Amplitude and elastic constants of the triangular phase-field crystal

1. Premises and conventions

I consider one species of classical particles in a plane, at temperature T, with number density ρ(r) per unit area. The boundary conditions are periodic, in a box that fits the lattice under study, so the integral of any derivative of the density vanishes. Angle brackets denote an average over the area. The reference state is a uniform, isotropic liquid of density ρ_r, free energy F_r and chemical potential μ_r. My premises are these.

P1. The excess free energy is expanded about the reference liquid and cut after second order in ρ − ρ_r. This defines the Ramakrishnan–Yussouff (RY) functional.

P2. The ideal-gas free energy is expanded in n = (ρ − ρ_r)/ρ_r and cut after fourth order.

P3. The Fourier transform ĉ(k) of the direct correlation function of the liquid is a polynomial of second degree in k², with its maximum at a wave number k₀ > 0 and with ρ_r ĉ(k₀) < 1.

P4. The density of the crystal consists of its mean value and the waves belonging to the six shortest reciprocal lattice vectors of the triangular lattice. This is the one-mode form.

P5. Strain is homogeneous and is applied at fixed temperature and fixed mean density. The lattice changes its period while the number of particles per unit area stays the same, so the number per cell is free to change. The elastic constants are the second derivatives of the free energy per unit area under this condition.

2. From the RY functional to the phase-field crystal

The ideal-gas free energy is k_B T ∫ρ[ln(ρΛ²) − 1] d²r, with Λ the thermal wavelength. The second functional derivative of the excess free energy in the reference liquid is −k_B T c(|r − r′|), which defines c. The first derivatives of the ideal and excess parts add up to μ_r. I subtract the constant and linear terms by setting ΔF = F − F_r − μ_r ∫(ρ − ρ_r) d²r. Then Λ drops out, and P1 gives

ΔF/(ρ_r k_B T) = ∫[(1 + n) ln(1 + n) − n] d²r − (ρ_r/2) ∫∫ n(r) c(|r − r′|) n(r′) d²r d²r′.   (1)

The Taylor series of the first integrand converges for |n| < 1, and P2 replaces it by its first three terms,

(1 + n) ln(1 + n) − n → n²/2 − n³/6 + n⁴/12.   (2)

By completing the square in k², I can write any polynomial allowed by P3 as

1 − ρ_r ĉ(k) = b + B(1 − k²/k₀²)²,   (3)

with b > 0 and B > 0. The Ornstein–Zernike relation identifies the left side with 1/S(k), where S is the structure factor of the reference liquid. Thus b = 1/S(k₀), and two differentiations at k₀ give B = −ρ_r k₀² ĉ″(k₀)/8.

The term n²/2 of (2) and the double integral of (1) together multiply each Fourier component of n by the expression (3). In real space k² becomes −∇². With the operator L = (1 + ∇²/k₀²)² I therefore have

ΔF/(ρ_r k_B T) = ∫{(n/2)(b + BL)n − n³/6 + n⁴/12} d²r.   (4)

To remove the cubic term I put n = 1/2 + s. Expansion of the powers gives

−n³/6 + n⁴/12 = −1/64 − s/12 − s²/8 + s⁴/12.

The operator L leaves a constant unchanged, and ∫Ls d²r = ∫s d²r. Under the integral the quadratic part of (4) thus becomes (b + B)/8 + (b + B)s/2 + (s/2)(b + BL)s. The constant terms and the terms linear in s are fixed once the mean density is fixed, so I drop them. The remaining integrand is

(s/2)(b − 1/4 + BL)s + s⁴/12.

I now set s = √(3B) ψ. The coefficient of (ψ/2)Lψ becomes 3B², and the quartic term becomes 9B²ψ⁴/12 = 3B²ψ⁴/4, so the factor 3B² is common to both. Measuring lengths in units of 1/k₀, I find that the free energy per unit physical area is E₀⟨f⟩, where

f = (ψ/2)[−ε + (1 + ∇²)²]ψ + ψ⁴/4.   (5)

This is the phase-field crystal free energy. Its energy scale, its parameter ε and the mean value ψ₀ of its field are

E₀ = 3B²ρ_r k_B T,   ε = (1/4 − b)/B,   ψ₀ = (n̄ − 1/2)/√(3B),   (6)

with n̄ = ⟨n⟩. A mean density below 3ρ_r/2 corresponds to negative ψ₀.

3. Free energy of the one-mode state

The six wave vectors of P4 are ±K₁, ±K₂ and ±K₃. In the undeformed lattice K_j = K e_j, with the unit vectors

e₁ = (−√3/2, −1/2),   e₂ = (0, 1),   e₃ = (√3/2, −1/2).

To cover the strained lattice in the same calculation, I use just two properties of these vectors: K₁ and K₂ are linearly independent, and K₁ + K₂ + K₃ = 0. Both survive any invertible linear map. I write

ψ = ψ₀ + δ,   δ = 2 Σ_j φ_j cos(K_j·r + θ_j),   (7)

with three real amplitudes φ_j and three phases θ_j.

Each cosine is a sum of two exponentials, and a product of exponentials has a nonzero average when its wave vectors add to zero. Let p_j be the number of factors with +K_j minus the number with −K_j. By the two properties above, Σ p_j K_j vanishes precisely when p₁ = p₂ = p₃.

With two factors all p_j must be zero, so a wave is paired with its opposite, in either of two orders. With three factors the p_j must all be +1 or all be −1, and each case has 3! = 6 orderings. With four factors all p_j must again be zero, since p_j = ±1 requires an odd number of factors and p_j = ±2 requires at least six. I can then take the same opposite pair twice, in 4!/(2! 2!) = 6 orderings, or two different pairs, in 4! = 24 orderings. With Θ = θ₁ + θ₂ + θ₃ the averages are

⟨δ⟩ = 0,
⟨δ²⟩ = 2 Σ_j φ_j²,
⟨δ³⟩ = 12 φ₁φ₂φ₃ cos Θ,
⟨δ⁴⟩ = 6 Σ_j φ_j⁴ + 24 Σ_{i<j} φ_i²φ_j².

The operator (1 + ∇²)² multiplies the constant ψ₀ by 1 and the wave j by

Γ_j = (1 − |K_j|²)².   (8)

The quadratic part of (5) therefore averages to (1 − ε)ψ₀²/2 + Σ_j (Γ_j − ε)φ_j². The quartic part averages to ψ₀⁴/4 + (3/2)ψ₀²⟨δ²⟩ + ψ₀⟨δ³⟩ + ⟨δ⁴⟩/4. I separate the value of the uniform state, f_u = (1 − ε)ψ₀²/2 + ψ₀⁴/4, and write ⟨f⟩ = f_u + g. With the abbreviation λ = 3ψ₀² − ε,

g = Σ_j (λ + Γ_j)φ_j² + 12ψ₀φ₁φ₂φ₃ cos Θ + (3/2) Σ_j φ_j⁴ + 6 Σ_{i<j} φ_i²φ_j².   (9)

A translation of the origin changes θ₁ and θ₂ at will and leaves Θ unchanged. Expression (9) is linear in cos Θ, so its minimum has cos Θ = ±1. I absorb this sign in the amplitudes and set all phases to zero.

4. Wave number and amplitude

The wave vectors enter (9) through the terms Γ_jφ_j², which are non-negative and vanish at |K_j| = 1. The equilibrium wave number is thus K = 1, whatever the amplitudes and the mean density.

For the triangular state I set φ₁ = φ₂ = φ₃ = φ and introduce q = (√3/2)K. Adding the cosines of K₁·r and K₃·r gives

δ = 4φ[cos(qx) cos(qy/√3) + (1/2) cos(2qy/√3)].

Moving the origin by π/q along x reverses the sign of the first term in the bracket. The state then takes the form that defines the amplitude A:

ψ = ψ₀ + A[cos(qx) cos(qy/√3) − (1/2) cos(2qy/√3)],   A = −4φ,   q = √3/2.   (10)

The period along x is the nearest-neighbour spacing, 2π/q = 4π/√3. In physical units it is a₀ = 4π/(√3 k₀).

With equal amplitudes and Γ_j = 0, equation (9) becomes

g = 3λφ² + 12ψ₀φ³ + (45/2)φ⁴ = (3/16)λA² − (3/16)ψ₀A³ + (45/512)A⁴.   (11)

Its derivative is dg/dφ = 6φ(15φ² + 6ψ₀φ + λ). Apart from the uniform state φ = 0, the stationary points obey

15φ² + 6ψ₀φ + λ = 0.   (12)

The two roots are

φ₊ = (−3ψ₀ + D)/15,   φ₋ = (−3ψ₀ − D)/15,   D = √(9ψ₀² − 15λ) = √(15ε − 36ψ₀²).

They are real and distinct for ε > (12/5)ψ₀².

To choose between them I integrate dg/dφ = 90φ(φ − φ₊)(φ − φ₋) from φ₋ to φ₊. The product (φ − φ₊)(φ − φ₋) is symmetric about the midpoint −ψ₀/5, so the remaining factor φ can be replaced by that value. The integral of the product is −(φ₊ − φ₋)³/6, with φ₊ − φ₋ = 2D/15. Hence

g(φ₊) − g(φ₋) = 90(−ψ₀/5)(−1/6)(2D/15)³ = 3ψ₀(2D/15)³.

The lower root is φ₋ for ψ₀ > 0 and φ₊ for ψ₀ < 0. In both cases φ and ψ₀ have opposite signs, and |φ| = (3|ψ₀| + D)/15. With A = −4φ the amplitude is

A = (4/5)[ψ₀ + (1/3)√(15ε − 36ψ₀²)]   for ψ₀ > 0,
A = (4/5)[ψ₀ − (1/3)√(15ε − 36ψ₀²)]   for ψ₀ < 0.   (13)

The two cases are mapped onto each other by ψ → −ψ, which leaves (5) unchanged.

To find the extremes of the density I return to the origin of (7) and put α = K₁·r and β = K₂·r. Then δ = 2φ[cos α + cos β + cos(α + β)] = φ(|1 + exp(iα) + exp(−iβ)|² − 3). The squared modulus runs from 0 to 9 and reaches 9 at the lattice sites, so δ runs between −3φ and 6φ. A triangular lattice of density maxima therefore has φ > 0 and belongs to the branch ψ₀ < 0.

5. Stability within the one-mode family

I eliminate λ from (11) by means of (12) and obtain g = −6ψ₀φ³ − (45/2)φ⁴. On the lower root this is

g = (3/2)|φ|³(|ψ₀| − D).   (14)

The crystal lies below the uniform state of the same mean density when D > |ψ₀|, that is, when ε > (37/15)ψ₀².

A general strain treats the three waves differently, so I also need stability against unequal amplitudes. Let H be the matrix of second derivatives of (9) with respect to the φ_j, taken at the triangular state. Its diagonal elements are 2λ + 42φ², which by (12) equals 12φ² − 12ψ₀φ. Its off-diagonal elements are 12ψ₀φ + 24φ².

The vector (1, 1, 1) is an eigenvector, and its eigenvalue h₁ is the diagonal element plus twice the off-diagonal one. The two directions perpendicular to it share the eigenvalue h₂, the diagonal element minus the off-diagonal one:

h₁ = 12φ(5φ + ψ₀) = 4|φ|D,
h₂ = −12φ(φ + 2ψ₀) = 12|φ|(2|ψ₀| − |φ|).

The first is positive for D > 0. The second is positive for |φ| < 2|ψ₀|, which means D < 27|ψ₀|, or ε < 51ψ₀². The curvature in Θ is −12ψ₀φ³, which is positive because ψ₀ and φ have opposite signs. Apart from rigid translations and rotations, the state (13) is thus a strict local minimum among the one-mode states of given mean density when

(12/5)ψ₀² < ε < 51ψ₀².   (15)

I assume this inequality from here on.

6. Elastic constants

A homogeneous deformation is a symmetric stretch followed by a rotation. The rotation leaves every |K_j|, and therefore g, unchanged. It suffices to consider r → (1 + u)r, where u is the symmetric strain tensor. Its component u_xy is half the engineering shear strain.

The deformed pattern has at (1 + u)r the phase that the undeformed one had at r. Its wave vectors are therefore K_j = (1 + u)⁻¹e_j, and

|K_j|² = e_j·(1 + u)⁻²e_j = 1 − 2 e_j·u e_j + O(u²).

Inserting this in (8) gives

Γ_j = 4(e_j·u e_j)² + O(u³).   (16)

The deformed vectors still add to zero, so (9) holds for them. By P5 the uniform part f_u does not change. The strain thus acts through the Γ_j alone, and the free energy has no term linear in u.

The amplitudes can relax under strain. I write φ_j = φ + v_j and collect the v_j and the Γ_j into vectors v and Γ. The change w of the dimensionless free energy per unit area is

w = φ² Σ_j Γ_j + 2φ Γ·v + (1/2) v·Hv + terms of higher order.

By (15) the matrix H is positive definite, and the minimum lies at v = −2φH⁻¹Γ. This shift is of second order in u, and it contributes −2φ²Γ·H⁻¹Γ to w, which is of fourth order. To second order I may therefore keep the unstrained amplitude:

w = 4φ² Σ_j (e_j·u e_j)².   (17)

The three projections of the strain are

e₁·u e₁ = (3u_xx + u_yy)/4 + (√3/2)u_xy,
e₂·u e₂ = u_yy,
e₃·u e₃ = (3u_xx + u_yy)/4 − (√3/2)u_xy.

In the sum of their squares the terms linear in u_xy cancel, leaving

(3u_xx + u_yy)²/8 + u_yy² + (3/2)u_xy² = (9/8)(u_xx² + u_yy²) + (3/4)u_xx u_yy + (3/2)u_xy².

Equation (17) becomes

w = φ²[(9/2)(u_xx² + u_yy²) + 3u_xx u_yy + 6u_xy²].

I define the elastic constants, with C₄₄ the in-plane shear constant, by

w = (1/2)C₁₁(u_xx² + u_yy²) + C₁₂u_xx u_yy + 2C₄₄u_xy².

Comparison of the coefficients gives C₁₁ = 9φ² and C₁₂ = C₄₄ = 3φ². Since φ² = A²/16,

C₁₂ = C₄₄ = C₁₁/3 = (3/16)A²,   (18)

with A from (13). This result holds under P1 to P5 and the inequality (15).

The constants satisfy C₁₁ − C₁₂ = 2C₄₄, so w can be written as (C₁₂/2)(tr u)² + C₄₄ tr(u²), and the harmonic response is isotropic in the plane. Minimising w over u_yy at given u_xx yields u_yy = −(C₁₂/C₁₁)u_xx, so the two-dimensional Poisson ratio is 1/3. For an equal stretch m along both axes, w = Mm², with the biaxial modulus M = C₁₁ + C₁₂ = (3/4)A².

Multiplication by E₀ converts these constants to physical units, energy per area or force per length. The amplitude of each exponential wave in the relative density n is η = √(3B) φ. With (6) and the expression for B below (3),

E₀C₁₂ = 3Bρ_r k_B T η² = −(3/8) k_B T ρ_r² k₀² ĉ″(k₀) η².   (19)

At given ρ_r, T and k₀, the stiffness is proportional to the curvature of the peak of ĉ and to the square of the density amplitude.

7. A layer held at a finite misfit

The atoms in the (111) face of a face-centred cubic crystal form a triangular net, whose spacing I call a_s. For a monolayer on this face I add one premise.

P6. The layer is pseudomorphic. The substrate acts as a constraint that fixes the orientation of the layer and sets its spacing to a_s, and it adds no term to (9).

With the misfit m = (a_s − a₀)/a₀, negative for compression, the strain is u_xx = u_yy = m and u_xy = 0. All three wave vectors have length 1/(1 + m), so the three Γ_j share the value

Γ_m = [1 − (1 + m)⁻²]².

In (9) this amounts to replacing ε by ε − Γ_m. Equations (11) to (15) then apply with that replacement, without any expansion in m. Marking strained quantities by the subscript m, I have

D_m = √(D² − 15Γ_m),   |φ_m| = (3|ψ₀| + D_m)/15,
w = (3/2)|φ_m|³(|ψ₀| − D_m) − (3/2)|φ|³(|ψ₀| − D).   (20)

I define the biaxial elastic stress as σ = (1/2) dw/dm, where the factor 1/2 shares the work between the two axes. Because g is stationary in the amplitude, its total derivative with respect to Γ_m equals its partial derivative, so dw/dΓ_m = 3φ_m². The chain rule gives

σ = 6φ_m²[1 − (1 + m)⁻²]/(1 + m)³.   (21)

For small m this reduces to 12φ²m = Mm, in agreement with (18). Since |φ_m| falls as Γ_m grows, integration of dw/dΓ_m also shows that 3φ_m²Γ_m < w < 3φ²Γ_m for nonzero misfit.

The strained triangular solution ends where D_m vanishes, at Γ_m = D²/15. For D < √15 this happens at the two misfits

m₋ = 1/√(1 + D/√15) − 1,   m₊ = 1/√(1 − D/√15) − 1.   (22)

8. Numerical illustration: a compressed metal monolayer on a (111) surface

I take a model metal monolayer at T = 600 K. Its assumed parameters are a natural spacing a₀ = 0.25 nm, a reference density ρ_r = 14 nm⁻², liquid coefficients b = 0.2 and B = 10, and a mean relative density n̄ = 0.3. The assumed misfit is m = −0.01, which corresponds to a substrate spacing a_s = 0.2475 nm. All the results below belong to this model.

The preferred wave number is k₀ = 29.0 nm⁻¹. Equation (6) gives

ε = 0.00500,   ψ₀ = −0.0365,   E₀ = 34.8 J/m².

The ratio ε/ψ₀² = 3.75 lies inside the interval (15) and above 37/15. The unstrained crystal is therefore locally stable and lies below the uniform film of the same density.

Since ψ₀ is negative, the second line of (13) applies. With D = 0.164 it gives A = −0.0730, so that φ = 0.0183 and η = 0.100. The density ρ/ρ_r runs from 1 + n̄ − 3η = 1 between the sites to 1 + n̄ + 6η = 1.90 on them. Thus |n| < 1 throughout the cell, inside the range of convergence of the series used in (2).

From (18), the elastic constants of the layer are

E₀C₁₁ = 0.104 N/m,
E₀C₁₂ = E₀C₄₄ = 0.0348 N/m,
E₀M = 0.139 N/m.

At the assumed misfit the harmonic theory gives a stored energy E₀Mm² = 1.39 × 10⁻⁵ J/m² and a stress E₀Mm = −0.00139 N/m.

For the finite-misfit solution I need Γ_m = 4.12 × 10⁻⁴ and D_m = 0.144. The ratio (ε − Γ_m)/ψ₀² = 3.44 still lies inside (15) and above 37/15. The assumed misfit falls between the limits (22), which are −2.06 % and +2.19 %. The amplitude drops to 0.927 of its unstrained value, and (20) and (21) give

E₀w = 1.33 × 10⁻⁵ J/m²,   E₀σ = −0.00125 N/m.

The ratio of this energy to the harmonic one is the product of two factors. The geometric factor Γ_m/(4m²) = 1.031 exceeds one for this compression. The factor w/(3φ²Γ_m) = 0.930 comes from the relaxation of the amplitude and is below one. The second outweighs the first, and the pseudomorphic model layer stores 0.959 of the harmonic energy and carries 0.899 of the harmonic compressive stress.

Over what range of misfit does the harmonic theory describe the stress in this layer? I plot E₀σ from (21) and the harmonic line E₀Mm between the limits (22), −2.06 % and +2.19 %, with ε = 0.00500 and ψ₀ = −0.0365 held fixed. The two agree for small misfit, but as the amplitude relaxes the magnitude of the full stress passes through a maximum, under both compression and tension, and falls well below the harmonic value before the triangular solution ends.

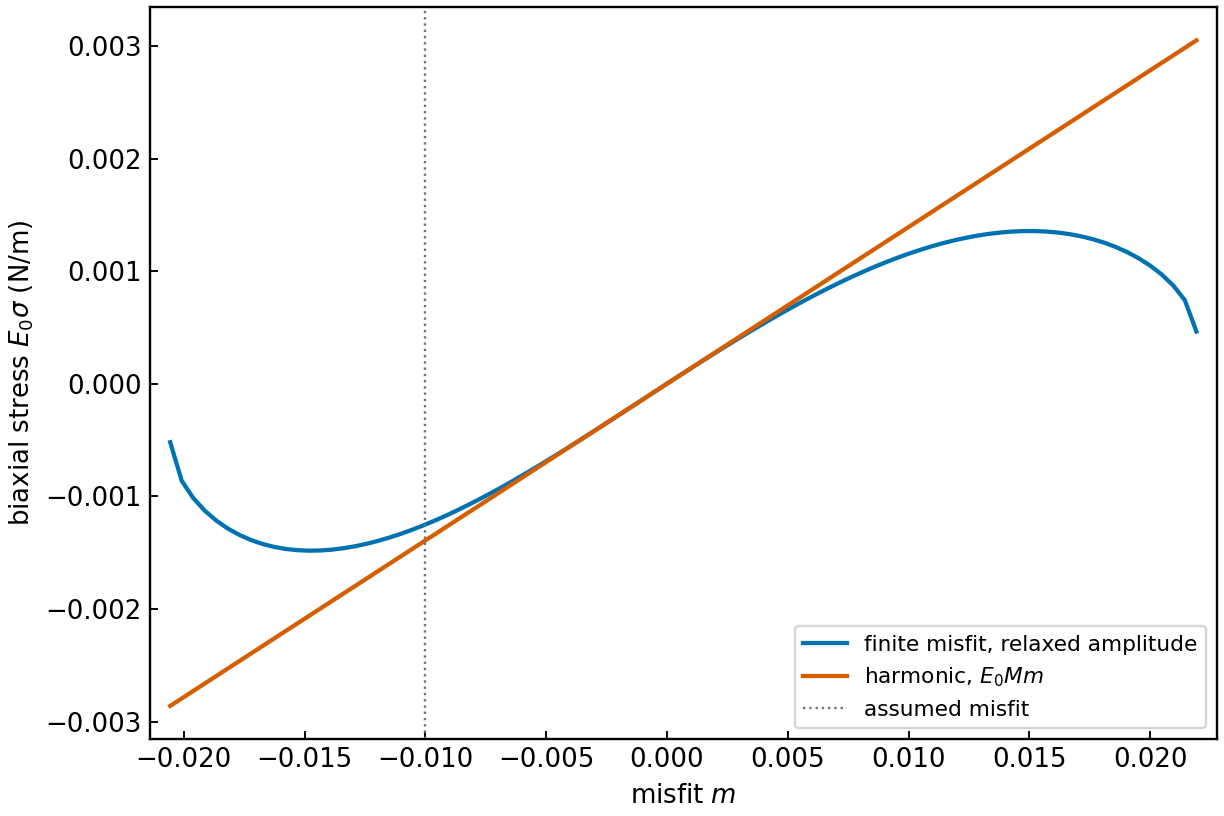

